# Van Kampen's objection: linear trajectories, linear averages and the onset of hot electrons

## Model and conventions

The aim is to find the field at which the dc mobility of n-type silicon stops being constant. We represent the semiconductor by a model: independent, classical, non-degenerate electrons in one isotropic parabolic band, with the lattice at $T$ = 300 K and $\beta = 1/(k_BT)$.

The electrons are in equilibrium until a uniform field of magnitude $E$ is switched on at $t=0$. It exerts a force $F=qE$, where $q$ is the elementary charge, and the $x$ axis points along this force. The drift velocity is $v_d=\langle v_x\rangle$ and the mobility is $\mu=v_d/E$.

Four parameters are assumed, so every number below belongs to the model and is not a measured property of silicon.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Effective mass | $m$ | 0.3 electron masses |
| Mean free path, independent of energy | $l$ | 40 nm |
| Lyapunov exponent (growth rate of the separation of neighbouring trajectories) | $\lambda$ | 5 per ps |
| Fractional energy loss per collision, defined in (10) | $\eta$ | 0.03 |

The mean thermal speed is $\bar v=\sqrt{8/(\pi\beta m)}$ = 1.96 × 10⁷ cm/s.

## The wrong attempt

**The argument in this section is wrong, and so are its results (4).** It expands each trajectory in the field and averages afterwards.

**Step 1: follow one electron.** Let $\delta x$ be the displacement of the trajectory from its field-free course. With a constant instability rate $\lambda$, the linearised motion obeys $\delta\ddot x=\lambda^2\delta x+F/m$. Starting from $\delta x=\delta\dot x=0$,

$$\delta x(t)=\frac{F}{m\lambda^2}\,(\cosh\lambda t-1). \tag{1}$$

We take the linearisation to hold until the displacement reaches $l$. This happens at

$$t_*=\frac1\lambda\,\operatorname{arcosh}\!\left(1+\frac{m\lambda^2 l}{F}\right)\simeq\frac1\lambda\ln\frac{2m\lambda^2 l}{F}, \tag{2}$$

where the second form requires $F\ll m\lambda^2 l$.

**Step 2: expand its velocity.** The outcome of the collisions depends on the displacement through $z=\delta x/l$. Write $v_x=\bar v\,\varphi(\xi+z)$, where $\xi$ labels the field-free state at time $t$, and $\varphi$ and its derivatives are of order one. Then

$$v_x=\bar v\left[\varphi(\xi)+\varphi'(\xi)\,z+\tfrac12\varphi''(\xi)\,z^2+\dots\right].$$

**Step 3: average.** Reversing the force reverses the drift, so the even powers drop out. Take the remaining coefficients to be constants of order one, as they are for a single electron:

$$v_d=\bar v\,(c_1z+c_3z^3+\dots),\qquad c_1\sim c_3\sim1. \tag{3}$$

**Step 4: read off the answer.** The first term, with $c_1=1$, gives the mobility. The cubic term catches up at $z=1$, which gives the onset field:

$$\mu_{\rm wrong}=\frac{q\bar v\,(\cosh\lambda t-1)}{m\lambda^2 l},\qquad E_{\rm wrong}=\frac{m\lambda^2 l}{q\,(\cosh\lambda t-1)}. \tag{4}$$

For a waiting time of $t$ = 10 ps, this puts the end of Ohm's law at 6.58 × 10⁻¹⁸ V/cm. The conclusion that the average can be linear no longer than the trajectories are is van Kampen's objection to linear response theory.

## The symptom

Compare (4) with an electron that is never scattered. It gains the velocity $Ft/m$, so its ratio of velocity to field is $qt/m$ = 5.86 × 10⁴ cm²/(V s) at the chosen time. Equation (4) gives 2.99 × 10²⁴ cm²/(V s), which is larger by a factor of 5.09 × 10¹⁹. The attempt makes scattered electrons outrun free ones, and the bound derived below from (6) rules this out.

The waiting time is a second warning. For $\lambda t\gg1$, each further interval $1/\lambda$ multiplies $\mu_{\rm wrong}$ by $e$ and divides $E_{\rm wrong}$ by $e$. A dc mobility is a long-time limit, and in that limit (4) gives an infinite mobility with an Ohmic range of zero width.

## The faulty line

Equations (1) and (2) are correct statements about one trajectory under the premises of Step 1. **The faulty line is (3)**, which gives the averaged coefficients the size they have for a single electron.

The instability that amplifies $z$ also stretches the spread of initial conditions. To see the effect, take $\varphi=\sin$ and $\xi=e^{\lambda t}\xi_0$, with $\xi_0$ drawn from a Gaussian of zero mean and standard deviation $\sigma$. The Gaussian integral gives

$$\left\langle\sin\!\left(e^{\lambda t}\xi_0+z\right)\right\rangle=\exp\!\left(-\tfrac12\sigma^2e^{2\lambda t}\right)\sin z. \tag{5}$$

Each electron still has a slope of order one, but the slopes have both signs and cancel. The coefficient $c_1=\exp(-\sigma^2e^{2\lambda t}/2)$ falls faster than $z$ grows, so $c_1z$ tends to zero where (3) has it diverge.

For smooth dynamics, where differentiation and averaging can be interchanged, the trajectory expansion and the distribution expansion differentiate the same function of $F$. Their coefficients therefore agree if all cancellations are kept. Estimating the terms by their size on one trajectory discards those cancellations.

## The mended derivation

### First order: expand the distribution

Let $H_0$ be a smooth Hamiltonian for the electron and its scatterers in a periodic box, with electron kinetic energy $mv^2/2$. The initial phase-space density is $\rho_0\propto e^{-\beta H_0}$. With the Poisson bracket $\mathcal L_0\rho=\{H_0,\rho\}$, Liouville's equation reads

$$\frac{\partial\rho}{\partial t}=\mathcal L_0\rho-\frac Fm\frac{\partial\rho}{\partial v_x}.$$

Put $\rho=\rho_0+\rho_1+\dots$, with $\rho_1$ proportional to $F$. In first order the derivative acts on the smooth function $\rho_0$, for which $\partial\rho_0/\partial v_x=-\beta mv_x\rho_0$. Hence

$$\frac{\partial\rho_1}{\partial t}=\mathcal L_0\rho_1+\beta Fv_x\rho_0,\qquad \rho_1(t)=\beta F\int_0^t e^{\mathcal L_0t'}(v_x\rho_0)\,dt'.$$

Multiply by an observable $B$ and integrate over phase space. The flow preserves volume, so the evolution can be moved from the density to $B$. The force couples to $A=x$, with $\dot A=v_x$, and the result is Kubo's formula:

$$\langle B\rangle_t-\langle B\rangle_0=\beta F\int_0^t\langle B(t')\,\dot A(0)\rangle_0\,dt'. \tag{6}$$

The subscript 0 denotes the equilibrium average with field-free motion. No derivative of a trajectory appears in (6).

For $B=v_x$, the Cauchy–Schwarz inequality and equipartition give $|\langle v_x(t')v_x(0)\rangle_0|\le k_BT/m$. The first-order drift therefore obeys $|v_d|\le Ft/m$ for any $\lambda$, which is the bound that (4) violates. If the velocity correlation is integrable, its integral over all positive times is the diffusion coefficient $D$, and the low-field mobility is $\mu_0=q\beta D$.

Equation (6) fixes the slope at zero field. To find how far the straight line extends, we solve two models at finite force.

### Finite force in a chaotic model

Give the electron the position $l(j+u)$, with an integer cell index $j$ and $0\le u<1$. At intervals $\tau$ it moves by a deterministic rule:

- If $u<p_+$, then $j\to j+1$ and $u\to u/p_+$.
- Otherwise $j\to j-1$ and $u\to(u-p_+)/p_-$.

Here $p_++p_-=1$. We impose detailed balance with the lattice, $p_+/p_-=e^{\beta Fl}$. Both branches stretch $u$, and the Lyapunov exponent is $\lambda=-(p_+\ln p_++p_-\ln p_-)/\tau$. At zero field it equals $(\ln2)/\tau$, and a small separation doubles at every step.

Now follow the normalised density $w_n(u)$ after $n$ steps. Each value of $u$ has two preimages, so

$$w_{n+1}(u)=p_+\,w_n(p_+u)+p_-\,w_n(p_++p_-u). \tag{7}$$

The uniform density $w=1$ is stationary. Differentiating (7) shows that the largest slope of the density is multiplied by at most $p_+^2+p_-^2<1$ per step. A continuous density with mean 1 takes the value 1 somewhere, so for a continuously differentiable start

$$|w_n(u)-1|\le(p_+^2+p_-^2)^n\max|w_0'|.$$

At zero field the factor per step is $1/2=e^{-\lambda\tau}$. The stretching that separates trajectories thus flattens the density.

In the uniform state a fraction $p_+$ moves forward at each step and a fraction $p_-$ moves backward. The drift is

$$v_d=\frac l\tau(p_+-p_-)=\frac l\tau\tanh\frac{\beta Fl}{2}=\beta F\,\frac{l^2}{2\tau}\left[1-\frac{(\beta Fl)^2}{12}+\dots\right]. \tag{8}$$

Each branch separately maps a uniform density to a uniform one, so successive steps are independent and the field-free diffusion coefficient is $D=l^2/(2\tau)$. The leading term of (8) is therefore $\beta FD$, the form required by (6).

The relative correction depends on $\beta Fl$, the work done over one step divided by the thermal energy. It contains neither $\lambda$ nor the elapsed time. This chaotic model stays linear for $\beta Fl\ll1$ however large $\lambda t$ becomes, which is a counterexample to the objection.

### Finite force with carrier heating

The map has no kinetic energy that the field could raise. To describe hot electrons, assume a Boltzmann equation with memoryless, isotropic collisions at the rate $v/l$, treated as elastic for the relaxation of direction. Keep two angular terms, $f=f_0(\varepsilon)+f_1(\varepsilon)\cos\theta$, where $\varepsilon=mv^2/2$ and $\theta$ is the angle to the force.

In the stationary state the $\cos\theta$ terms balance when $Fv\,\partial f_0/\partial\varepsilon=-(v/l)f_1$, so

$$f_1=-Fl\,\frac{\partial f_0}{\partial\varepsilon}. \tag{9}$$

An electron gains energy at the rate $Fv\cos\theta$, and $\cos^2\theta$ averages to $1/3$. With the density of states $g\propto\sqrt\varepsilon$, the field drives an upward flux in energy of $gFvf_1/3$. For the exchange with the lattice we assume a Fokker–Planck flux with $\eta\ll1$,

$$J_{\rm lat}=-g\,\frac{\eta\varepsilon v}{l}\left(f_0+k_BT\,\frac{\partial f_0}{\partial\varepsilon}\right), \tag{10}$$

which vanishes for a Maxwell distribution at the lattice temperature.

The two fluxes sum to zero in the stationary state. With $y=\beta\varepsilon$ this gives

$$(y+s)\frac{df_0}{dy}=-yf_0,\qquad f_0\propto(y+s)^se^{-y},\qquad s=\frac{(\beta Fl)^2}{3\eta}. \tag{11}$$

The drift velocity is $\int g\,vf_1\,d\varepsilon\big/\left(3\int gf_0\,d\varepsilon\right)$. Inserting (9) and integrating the numerator by parts,

$$v_d=\frac{\beta Fl}{3}\sqrt{\frac{2}{\beta m}}\;\frac{\int_0^\infty f_0\,dy}{\int_0^\infty\sqrt y\,f_0\,dy}.$$

At $s=0$ this gives $\mu_0=q\beta l\bar v/3$. Equation (6) gives the same value, because the correlation $\langle(v^2/3)\,e^{-vt/l}\rangle_0$ integrates to $D=l\bar v/3$. At finite field,

$$\frac{\mu}{\mu_0}=\frac{\sqrt\pi}{2}\,\frac{\int_0^\infty(y+s)^se^{-y}\,dy}{\int_0^\infty\sqrt y\,(y+s)^se^{-y}\,dy}. \tag{12}$$

To first order in $s$, replace $(y+s)^s$ by $1+s\ln y$. The mean of $\ln y$ is $\psi(1)$ in the numerator and $\psi(3/2)$ in the denominator, where $\psi$ is the digamma function. Their difference gives

$$\frac{\mu}{\mu_0}\simeq1-(2-2\ln2)\,(\beta FL_E)^2,\qquad L_E=\frac{l}{\sqrt{3\eta}}. \tag{13}$$

The length $L_E$ equals $\sqrt{D\tau_E}$, with the energy relaxation time $\tau_E=l/(\eta\bar v)$. The small parameter is again a work divided by $k_BT$, now taken over the distance an electron diffuses while it loses its excess energy.

## The size of the error

The assumed parameters give $\mu_0$ = 1010 cm²/(V s), $\tau_E$ = 6.79 ps and $L_E$ = 133 nm. Define the onset as a fall of the mobility by 10 %. Solving (12) numerically gives $s_{\rm on}$ = 0.301, and

$$E_{\rm on}=\frac{k_BT}{qL_E}\sqrt{s_{\rm on}}.$$

The model's onset is **1.06 kV/cm**. At this field $\beta Fl$ = 0.165, which by (9) and (11) is an upper bound on the anisotropy $|f_1/f_0|$. At the same $\beta Fl$, the map without heating departs from linearity by 0.23 %.

The table compares this stationary onset with the estimate (4) for three waiting times.

| Waiting time (ps) | $\lambda t$ | $E_{\rm wrong}$ (V/cm) | $E_{\rm on}/E_{\rm wrong}$ |
|---|---|---|---|
| 5 | 25 | 4.74 × 10⁻⁷ | 2.24 × 10⁹ |
| 10 | 50 | 6.58 × 10⁻¹⁸ | 1.62 × 10²⁰ |
| 20 | 100 | 1.27 × 10⁻³⁹ | 8.38 × 10⁴¹ |

For the waiting time of 10 ps, the attempt underestimates the onset field by about 20 orders of magnitude. At the field where it announces the end of Ohm's law, (13) gives a relative mobility change of 7.1 × 10⁻⁴².

At the model's actual onset, (2) says that a single trajectory stops being linear after 0.706 ps, which is shorter than $\tau_E$. The stationary mobility is nevertheless still 90 % of $\mu_0$. Under the premises of (9) and (10), the condition for Ohm's law is $qEL_E\ll k_BT$, and the trajectory time $t_*$ does not enter it.

The plot below shows the mobility of the heating model (12) and of the chaotic map (8), each divided by its own low-field value, for $T$ = 300 K, $l$ = 40 nm and $\eta$ = 0.03. Both curves stay flat through $E_{\rm wrong}$ = 4.74 × 10⁻⁷ V/cm, the estimate (4) for the shortest waiting time of 5 ps; the estimates for the longer times lie far off the axis to the left. The mobility with heating has fallen by 10 % only at $E_{\rm on}$, about 9 orders of magnitude higher, and the map stays linear to still larger fields.

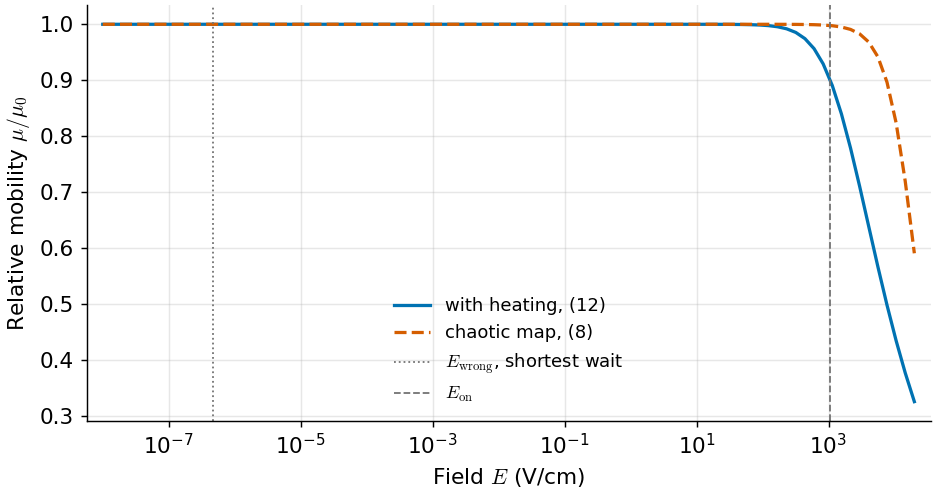

